# How a zero-reflection film on absorbing silicon responds to change

A spectrometer pixel receives light of vacuum wavelength 250 nm from vacuum. The photon energy is 4.96 eV, above the direct gap of silicon, 3.35 eV (compiled value, Tiago 2004). Direct interband transitions are therefore energetically open, and the substrate is given a complex index.

**Question.** One lossless film has been designed for zero reflectance at normal incidence. How must its index and thickness change if

1. the extinction coefficient $k$ of the substrate rises by 5 %,
2. the real index $n_s$ of the substrate rises by 5 %,
3. the ambient index $n_0$ rises by 5 %?

And what reflectance results if the original film is kept in its original surroundings, but

4. its thickness is 5 % too large,
5. its thickness is a quarter wave?

Each change is made alone.

## Model and conventions

Fields vary as $e^{+i\omega t}$, so an absorbing substrate has index $N=n_s-ik$ with $k>0$. The model substrate has the assumed values $n_s=$ 1.6 and $k=$ 3.6; the numerical results below belong to this model. The ambient index is $n_0=1$ at the start, and $n_s>n_0$ throughout. The film has a real index $n_1$ and thickness $d$. All media are nonmagnetic, interfaces are flat, and the substrate is thick enough to return no light from its back.

## The zero-reflection condition

Let $E$ and $H$ be the tangential fields, with $H$ multiplied by the vacuum impedance. In the film, Maxwell's equations read

$$\frac{dE}{dz}=-\frac{2\pi i}{\lambda}H,\qquad \frac{dH}{dz}=-\frac{2\pi i}{\lambda}n_1^2E .$$

In the substrate the forward wave has $H=NE$. Setting $E=1$ at the substrate and integrating back through the film gives the front fields

$$B=\cos\delta+\frac{iN}{n_1}\sin\delta,\qquad C=N\cos\delta+in_1\sin\delta,\qquad \delta=\frac{2\pi n_1d}{\lambda}.$$

The reflection coefficient is $r=(n_0B-C)/(n_0B+C)$. Zero reflectance requires $C=n_0B$. Its real and imaginary parts are

$$(n_s-n_0)\cos\delta=\frac{n_0k}{n_1}\sin\delta,\qquad k\cos\delta=\left(n_1-\frac{n_0n_s}{n_1}\right)\sin\delta .$$

If $\sin\delta$ were zero, the first equation would force $\cos\delta=0$ as well, which is impossible. Dividing by $\sin\delta$ and eliminating $\cot\delta$ gives

$$\boxed{n_1^2=n_0\left[n_s+\frac{k^2}{n_s-n_0}\right]},\qquad \cot\delta_0=\frac{n_0k}{n_1(n_s-n_0)} .$$

The index alone does not suffice: the thickness must satisfy the second formula. Since $\cot\delta_0>0$, the smallest solution lies between $0$ and $\pi/2$. The thinnest film,

$$d_0=\frac{\lambda\delta_0}{2\pi n_1},$$

is thus thinner than a quarter wave. For $k\to0$ the formulas return $n_1^2=n_0n_s$ and $\delta_0=\pi/2$.

The model starts from $n_1=$ 4.82, $\delta_0=$ 0.676 rad and $d_0=$ 5.59 nm. A quarter wave in the same film would be 13.0 nm.

## Changes 1 to 3: reasoning

Inserting $n_1$ into the thickness condition makes the trends visible:

$$\cot^2\delta_0=\frac{n_0k^2}{(n_s-n_0)\left[n_s(n_s-n_0)+k^2\right]} .$$

**More extinction.** The term in $k^2$ raises $n_1$. Dividing numerator and denominator of $\cot^2\delta_0$ by $k^2$ shows that the cotangent rises too, so $\delta_0$ falls. A smaller phase and a larger index both make the film thinner.

**Larger substrate index.** The term $n_s$ pulls $n_1$ up, while the denominator $n_s-n_0$ pulls it down. The derivative

$$\frac{\partial n_1^2}{\partial n_s}=n_0\left[1-\frac{k^2}{(n_s-n_0)^2}\right]$$

is negative when $k>n_s-n_0$, which holds in the model. The required film index therefore falls. The denominator of $\cot^2\delta_0$ grows, so $\delta_0$ rises. Both effects make the film thicker.

**Larger ambient index.** The prefactor $n_0$ grows and $n_s-n_0$ shrinks, so $n_1$ rises. The cotangent also rises and $\delta_0$ falls. The film becomes thinner.

For the size, take the relative change of $n_1$ per relative change of each parameter:

$$S_k=\frac{k^2}{n_s(n_s-n_0)+k^2},\qquad S_{n_0}=\frac{1}{2\sin^2\delta_0},$$

$$S_{n_s}=\frac{n_s\left[(n_s-n_0)^2-k^2\right]}{2(n_s-n_0)\left[n_s(n_s-n_0)+k^2\right]} .$$

The model gives $S_k=$ 0.931, $S_{n_s}=$ −1.21 and $S_{n_0}=$ 1.28. Multiplying by the relative change of the parameter gives the first-order predictions in the table.

## Changes 1 to 3: calculation

The full formulas are now evaluated again with each changed parameter.

| Change | Predicted change of $n_1$ (%) | Calculated change of $n_1$ (%) | New $n_1$ | New $d_0$ (nm) |
|---|---:|---:|---:|---:|
| $k$ up by 5 % | 4.66 | 4.66 | 5.04 | 5.33 |
| $n_s$ up by 5 % | −6.03 | −5.45 | 4.55 | 6.21 |
| $n_0$ up by 5 % | 6.38 | 6.72 | 5.14 | 4.97 |

All signs agree with the reasoning. In each row, prediction and calculation of the index change differ by less than one percentage point.

## Changes 4 and 5: reasoning

Now keep the original $n_1$ and change the thickness alone. Divide the film in thought into two parts. The part next to the substrate, with phase $\delta_0$, presents the ratio $H/E=n_0$ at its front. The remaining phase $\Delta=\delta-\delta_0$ therefore acts like a slab of index $n_1$ with $n_0$ on both sides. Putting $N=n_0$ and $\delta=\Delta$ into $B$ and $C$ gives

$$R=|r|^2=\frac{F\sin^2\Delta}{1+F\sin^2\Delta},\qquad F=\left(\frac{n_1^2-n_0^2}{2n_0n_1}\right)^2 .$$

The same algebra holds for negative $\Delta$, which describes a film that is too thin.

**Small thickness error.** A relative error $p$ gives $\Delta=p\,\delta_0$. Because $\sin^2\Delta\le\Delta^2$ and the denominator is at least 1, the reflectance cannot exceed $F(p\,\delta_0)^2$. In the model this bound is 0.607 %.

**Quarter-wave film.** Here $\Delta=\pi/2-\delta_0$, whereas the bare substrate corresponds to $\Delta=-\delta_0$. Since $R$ increases with $\sin^2\Delta$, the comparison is between $\cos^2\delta_0$ for the quarter wave and $\sin^2\delta_0$ for the bare surface. If $\delta_0<\pi/4$, the quarter-wave film reflects more than no film at all. The model has $\delta_0=$ 0.676 rad, below $\pi/4=$ 0.785 rad, so the film with the right index and the quarter-wave thickness should increase the reflectance.

## Changes 4 and 5: calculation

| Surface | Film thickness (nm) | Reflectance (%) |
|---|---:|---:|
| Designed film | 5.59 | 0 |
| Film 5 % too thick | 5.87 | 0.604 |
| Bare substrate | 0 | 67.5 |
| Quarter-wave film | 13.0 | 76.4 |

The small error stays below its predicted bound, and the quarter-wave film is worse than the bare surface. Since the film absorbs nothing, the fraction $1-R$ enters the substrate: 99.4 % with the small error, but 23.6 % with the quarter-wave film.

How does the reflectance change as the film grows from nothing past the quarter-wave thickness? The curve shows $R$ against $d$ at a wavelength of 250 nm, with $n_1=$ 4.82, $n_s=$ 1.6, $k=$ 3.6 and $n_0=1$ held fixed. It falls from the bare-substrate value to zero at $d_0$, then climbs again and is already above the bare-substrate level at the quarter wave.

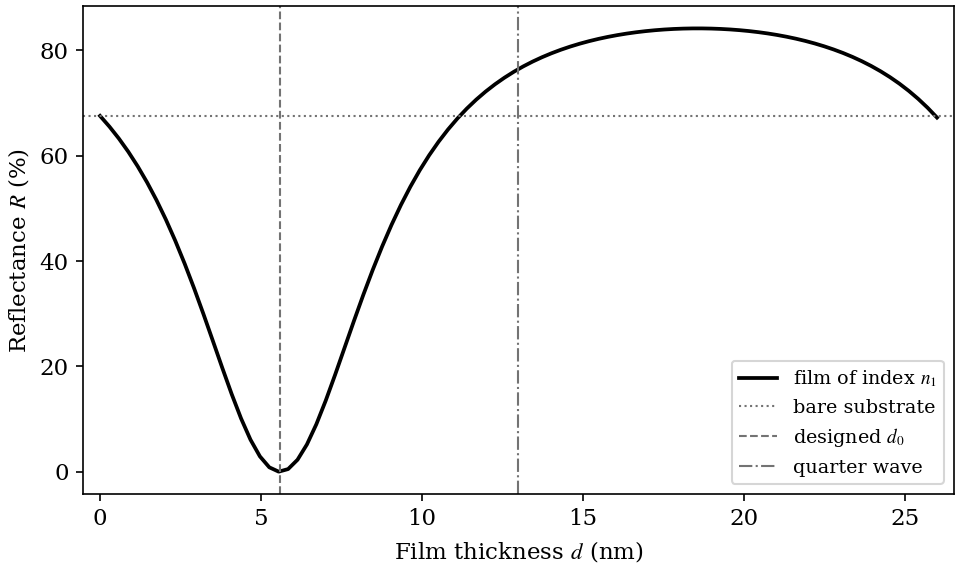

## Answer

In this model, higher $k$ or higher $n_0$ calls for a film of higher index and smaller thickness. Higher $n_s$ calls for a film of lower index and larger thickness, because $k>n_s-n_0$. The substrate phase must be included in the thickness: with $\delta_0<\pi/4$, replacing the designed thickness by a quarter wave turns the zero-reflection film into one that reflects more than the bare substrate.